\section*{Step length for unidirectional nucleation: WS$_2$ on $a$-plane sapphire}

\textbf{Lecturer:} A monolayer of WS$_2$ nucleates on $a$-plane sapphire at $T=1200$~K. We treat it with the following model. The monolayer has a threefold axis along its normal and no twofold one, so a half-turn takes a nucleus into a distinct, antiparallel orientation. The terraces have a twofold axis along the normal. The steps are straight and alike, and all face the same way. Each nucleus is rigid, is independent of the others and takes one of two antiparallel orientations. It touches a step over a contact length $L$, with an edge parallel to one of its lattice vectors.

At equal $L$, the free energy of the ``wrong'' orientation exceeds that of the ``right'' one by $\varepsilon L$, with no term independent of $L$. We assume $\varepsilon=0.1$~eV/nm. The period along the edge is the lattice constant of WS$_2$, $d=3.153$~\AA, a compiled room-temperature value (arXiv:1605.07067) that we use unchanged at $T$. There are four tasks.

\begin{enumerate}
\item[(a)] Find the fraction of wrong nuclei when the two orientations equilibrate at contact length $L$. Evaluate it for $L=3$~nm.
\item[(b)] Find the length needed to bring this fraction below $f=0.01$, $0.001$ and $0.0001$, in nanometres and in edge periods.
\item[(c)] Let the contact grow as $L=vt$ from $L=0$, where both orientations are equally likely, on a step long enough not to limit it. A wrong nucleus turns over at the rate $\nu\exp(-bL/k_BT)$, and the reverse rate obeys detailed balance. Assume $\nu=1.0 \times 10^{12}\ \mathrm{s^{-1}}$, $b=0.4$~eV/nm and $v=10$~nm/s. Find the wrong fraction that finally remains, and a speed that brings it below $0.001$.
\item[(d)] Repeat (b) for $f=0.001$ when an assumed fraction $s=0.0015$ of all nuclei forms on the terraces and never touches a step.
\end{enumerate}

\subsection*{(a) The wrong fraction in equilibrium}

\textbf{Student:} I object to the starting point. The step is made of the same sapphire as the terrace. Why should one tell the orientations apart when the other does not?

\textbf{Lecturer:} Give the nucleus and the substrate a half-turn together, which leaves the free energy unchanged. A terrace goes into itself while the nucleus is reversed, so on a terrace the two orientations have equal free energies. At a step, the half-turn also reverses the direction in which the step faces. It relates a nucleus at our step to a reversed nucleus at a step facing the other way, and imposes no equality between the two orientations at the same step. Symmetry thus permits a nonzero $\varepsilon$. It also shows that oppositely facing steps favour opposite orientations, which is why we require all steps to face the same way.

\textbf{Student:} That does not fix the size of $\varepsilon$. And a nucleus has many vibrational states, so how can you treat it as a system with two levels?

\textbf{Lecturer:} The size is assumed, so the lengths we obtain belong to the model. As for the states, sort them by orientation. At given $L$, let $Z_R$ and $Z_W$ be the sums of the Boltzmann factors over all right and all wrong states, and define the free energies $F_R=-k_BT\ln Z_R$ and $F_W=-k_BT\ln Z_W$, with $k_B$ the Boltzmann constant. The vibrations are contained in these sums. Our premise $F_W-F_R=\varepsilon L$ then reads
\begin{equation}
\frac{Z_W}{Z_R}=\exp\left(-\frac{\varepsilon L}{k_BT}\right).
\end{equation}
In equilibrium the probability of the wrong orientation is its share of the total sum:
\begin{equation}
p_{\mathrm{eq}}(L)=\frac{Z_W}{Z_R+Z_W}=\frac{1}{1+\exp(\varepsilon L/k_BT)}.
\label{eq:peq}
\end{equation}
This is also the expected wrong fraction, by number, among nuclei with that contact length. It equals $1/2$ at $L=0$ and falls monotonically as $L$ grows. With
\begin{equation}
k_BT=(8.617 \times 10^{-5}\ \mathrm{eV/K})(1200\ \mathrm{K})=0.1034\ \mathrm{eV},
\end{equation}
the length scale of the fall is
\begin{equation}
\ell=\frac{k_BT}{\varepsilon}=\frac{0.1034\ \mathrm{eV}}{0.1\ \mathrm{eV/nm}}=1.034\ \mathrm{nm},
\end{equation}
and the answer to (a) is
\begin{equation}
p_{\mathrm{eq}}=\frac{1}{1+\exp(3\ \mathrm{nm}/1.034\ \mathrm{nm})}=0.0521.
\end{equation}

\textbf{Student:} That looks too good. The bias per edge period is $\varepsilon d=31.5$~meV, which is smaller than $k_BT=103$~meV. Why does thermal agitation not erase it?

\textbf{Lecturer:} A contact one period long would indeed be wrong with probability $0.424$. But the nucleus is rigid, so its periods cannot choose separately. Our contact spans $9.51$ periods, which turn over together, and their biases add in the exponent to $\varepsilon L/k_BT=2.90$.

\subsection*{(b) The length needed}

\textbf{Lecturer:} Take a tolerance $0<f<1/2$. By Eq.~\eqref{eq:peq}, the demand $p_{\mathrm{eq}}<f$ is equivalent to $1+\exp(L/\ell)>1/f$, that is, to $\exp(L/\ell)>(1-f)/f$. The logarithm is increasing and $\ell$ is positive, so
\begin{equation}
L>L_{\min}(f)=\frac{k_BT}{\varepsilon}\,\ln\frac{1-f}{f}.
\label{eq:Lmin}
\end{equation}
For $f=0.001$ this gives
\begin{equation}
L_{\min}=(1.034\ \mathrm{nm})\times 6.907=7.14\ \mathrm{nm}.
\end{equation}
The smallest whole number of periods that exceeds $L_{\min}$ is $N=\lfloor L_{\min}/d\rfloor+1$, with $d=0.3153$~nm. The three tolerances give:

\begin{center}
\begin{tabular}{cccc}
\hline
$f$ & $\ln[(1-f)/f]$ & $L_{\min}$ (nm) & $N$ \\
\hline
$0.01$ & $4.595$ & $4.75$ & $16$ \\
$0.001$ & $6.907$ & $7.14$ & $23$ \\
$0.0001$ & $9.210$ & $9.52$ & $31$ \\
\hline
\end{tabular}
\end{center}

\textbf{Student:} Should ten times fewer mistakes not cost ten times the length?

\textbf{Lecturer:} The length sits in an exponent, so it costs an added length. Subtracting two values of Eq.~\eqref{eq:Lmin},
\begin{equation}
L_{\min}(f/10)-L_{\min}(f)=\ell\,\ln\frac{10-f}{1-f},
\end{equation}
which tends to $\ell\ln 10=2.38$~nm as $f\to0$. The dependence on the bias is stronger: halving $\varepsilon$ doubles every length in the table.

\subsection*{(c) A contact that grows}

\textbf{Student:} Then I can just wait. The contact keeps growing, Eq.~\eqref{eq:peq} tends to zero, and any long step gives a perfect film.

\textbf{Lecturer:} Equation~\eqref{eq:peq} requires the nucleus to keep turning over, and in (c) the barrier $bL$ grows with the contact. Let $k_W$ be the rate of leaving the wrong orientation and $k_R$ the rate of leaving the right one. Detailed balance requires $k_R/k_W=Z_W/Z_R$, so
\begin{equation}
k_W=\nu\,e^{-bL/k_BT},\qquad k_R=\nu\,e^{-(b+\varepsilon)L/k_BT}.
\end{equation}
The probability $p$ of being wrong gains from right nuclei and loses through wrong ones:
\begin{equation}
\frac{dp}{dt}=k_R(1-p)-k_Wp=-(k_W+k_R)\,[\,p-p_{\mathrm{eq}}(L)\,].
\label{eq:master}
\end{equation}
Thus $p$ relaxes towards $p_{\mathrm{eq}}$ at a rate that dies away as $L$ grows. Introduce the dimensionless quantities
\begin{equation}
x=\frac{bL}{k_BT},\qquad r=\frac{\varepsilon}{b},\qquad \Lambda=\frac{\nu k_BT}{bv}.
\end{equation}
Since $dx/dt=bv/k_BT$, Eq.~\eqref{eq:master} becomes
\begin{equation}
\frac{dp}{dx}+\Lambda\left[e^{-x}+e^{-(1+r)x}\right]p=\Lambda e^{-(1+r)x}.
\label{eq:scaled}
\end{equation}
The integral of the coefficient of $p$ from $x$ to infinity is
\begin{equation}
U(x)=\Lambda\left[e^{-x}+\frac{e^{-(1+r)x}}{1+r}\right].
\end{equation}
Multiplying Eq.~\eqref{eq:scaled} by $e^{-U}$ turns its left side into $d(pe^{-U})/dx$. Integrate from $x=0$, where $p=1/2$, to infinity, where $U=0$. The wrong fraction that remains is
\begin{equation}
p_\infty=\tfrac12 e^{-U(0)}+\Lambda\int_0^\infty e^{-(1+r)x-U(x)}\,dx.
\label{eq:pinf}
\end{equation}
Both terms are positive, so waiting does not give a perfect film.

\textbf{Student:} I cannot see a length in that integral. What has become of the Boltzmann factor?

\textbf{Lecturer:} A bound brings it back. We have $U(x)>\Lambda e^{-x}$, so replacing $U$ by $\Lambda e^{-x}$ raises both terms. With the substitution $u=\Lambda e^{-x}$,
\begin{equation}
p_\infty<\tfrac12 e^{-\Lambda}+\int_0^\Lambda\left(\frac{u}{\Lambda}\right)^{r}e^{-u}\,du.
\end{equation}
Extending the integral to infinity adds more than $e^{-\Lambda}$, because $(u/\Lambda)^r>1$ on the added range. That addition covers the first term, and the complete integral is a gamma function:
\begin{equation}
p_\infty<\Gamma(1+r)\,\Lambda^{-r}=\Gamma(1+r)\,e^{-\varepsilon L_*/k_BT},
\qquad L_*=\frac{k_BT}{b}\ln\Lambda.
\label{eq:bound}
\end{equation}
For $\Lambda>1$, the length $L_*$ is the contact length at which $u=1$. Since $u$ is the integral of $k_W$ over all the remaining time, $L_*$ marks where the orientation freezes, and the Boltzmann factor in the bound is taken at that length.

Our data give $r=0.25$ and
\begin{equation}
\Lambda=\frac{(1.0 \times 10^{12}\ \mathrm{s^{-1}})(0.1034\ \mathrm{eV})}{(0.4\ \mathrm{eV/nm})(10\ \mathrm{nm/s})}=2.59 \times 10^{10},
\end{equation}
so that
\begin{equation}
L_*=(0.2585\ \mathrm{nm})\times 23.98=6.20\ \mathrm{nm}.
\end{equation}
With $\Gamma(1+r)=0.9064$, the bound is $0.002260$. Numerical integration of Eq.~\eqref{eq:pinf} gives $p_\infty=0.002254$, within one percent of the bound. An equilibrium population would have this wrong fraction at the contact length
\begin{equation}
\ell\,\ln\frac{1-p_\infty}{p_\infty}=6.30\ \mathrm{nm},
\end{equation}
which lies between the first two lengths in the table. The growth meets the tolerance $0.01$ and misses $0.001$, although the step is unlimited.

\textbf{Student:} If a longer step cannot repair that, what can?

\textbf{Lecturer:} Slower growth raises $\Lambda$ and moves the freezing to a longer contact. By Eq.~\eqref{eq:bound}, $p_\infty<f$ is guaranteed when $\Gamma(1+r)\Lambda^{-r}\le f$. Solving for the speed,
\begin{equation}
v\le\frac{\nu k_BT}{b}\left[\frac{f}{\Gamma(1+r)}\right]^{1/r}.
\end{equation}
For $f=0.001$ the right side is
\begin{equation}
(2.59 \times 10^{11}\ \mathrm{nm/s})\times(1.48 \times 10^{-12})=0.383\ \mathrm{nm/s}.
\end{equation}
Slowing the growth by a factor of $26.1$ is therefore sufficient in this model.

Integrating Eq.~\eqref{eq:master} up to a finite contact length shows the freezing: the figure gives $p$ against $L$ for both speeds, with $T=1200$~K, $\varepsilon=0.1$~eV/nm, $b=0.4$~eV/nm and $\nu=1.0 \times 10^{12}\ \mathrm{s^{-1}}$ held fixed. At $v=10$~nm/s the wrong fraction follows $p_{\mathrm{eq}}$ until the contact nears $L_*=6.20$~nm and then levels off at $0.00225$. At $v=0.383$~nm/s it follows the equilibrium curve further and settles just below the tolerance $f=0.001$.

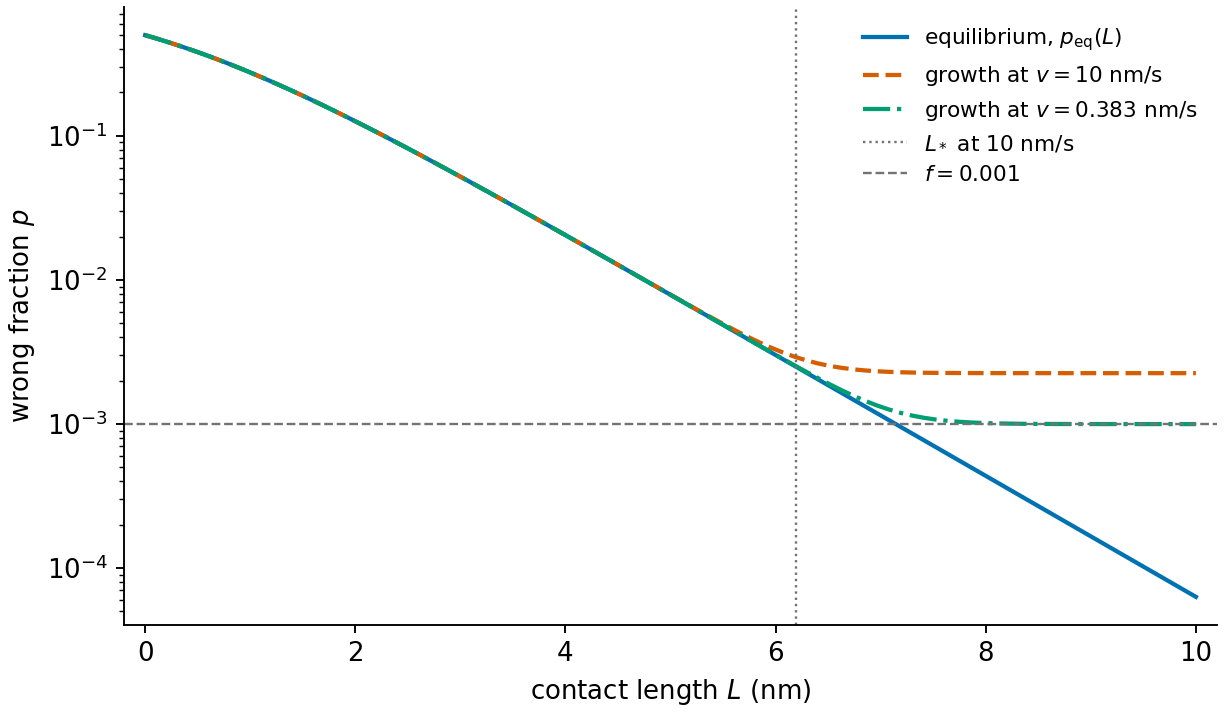

\textbf{Student:} Then $L_{\min}$ is a contact length. Why do you call it a step length?

\textbf{Lecturer:} Because a contact cannot be longer than the step that it touches. Let the straight step have length $S$, so that $L\le S$ and $p_{\mathrm{eq}}(L)\ge p_{\mathrm{eq}}(S)$. The probability $p$ starts at $1/2$, above $p_{\mathrm{eq}}(S)$. Wherever $p$ lay below $p_{\mathrm{eq}}(S)$, Eq.~\eqref{eq:master} would make it rise, so it cannot fall through that value. Hence $p\ge p_{\mathrm{eq}}(S)$ at all times, whatever the speed, and $p<f$ requires
\begin{equation}
S>\frac{k_BT}{\varepsilon}\,\ln\frac{1-f}{f}.
\label{eq:step}
\end{equation}
This condition is necessary. Our unlimited step with $v=10$~nm/s shows that it is not sufficient.

\subsection*{(d) Nuclei that miss the steps}

\textbf{Student:} So far every nucleus has found a step. Can a longer contact make up for those that do not?

\textbf{Lecturer:} Up to a limit. By the symmetry argument in (a), terrace nuclei in equilibrium are wrong with probability $1/2$. With the others in equilibrium at contact length $L$, the demand becomes
\begin{equation}
\frac{s}{2}+(1-s)\,p_{\mathrm{eq}}(L)<f.
\end{equation}
For $s\ge2f$ no length satisfies it, since the first term already uses up the tolerance. For $s<2f$ it is the problem of (b) with $f$ replaced by $(f-s/2)/(1-s)$, and Eq.~\eqref{eq:Lmin} gives
\begin{equation}
L>\ell\,\ln\frac{1-f-s/2}{f-s/2}.
\end{equation}
For $f=0.001$ and $s=0.0015$, the right side is
\begin{equation}
(1.034\ \mathrm{nm})\times 8.292=8.57\ \mathrm{nm}.
\end{equation}

\textbf{Student:} So a wrong fraction below $0.001$ needs steps longer than $7.14$~nm by Eq.~\eqref{eq:step}, even if every nucleus forms at a step.

\textbf{Lecturer:} Yes, for rigid, independent nuclei with the assumed bias at $1200$~K. That tolerance is met if the orientations still equilibrate when the contact exceeds this length, which takes $23$ whole periods of the WS$_2$ edge. With the assumed share of terrace nuclei the length rises to $8.57$~nm, and it diverges as $s$ approaches $2f=0.002$.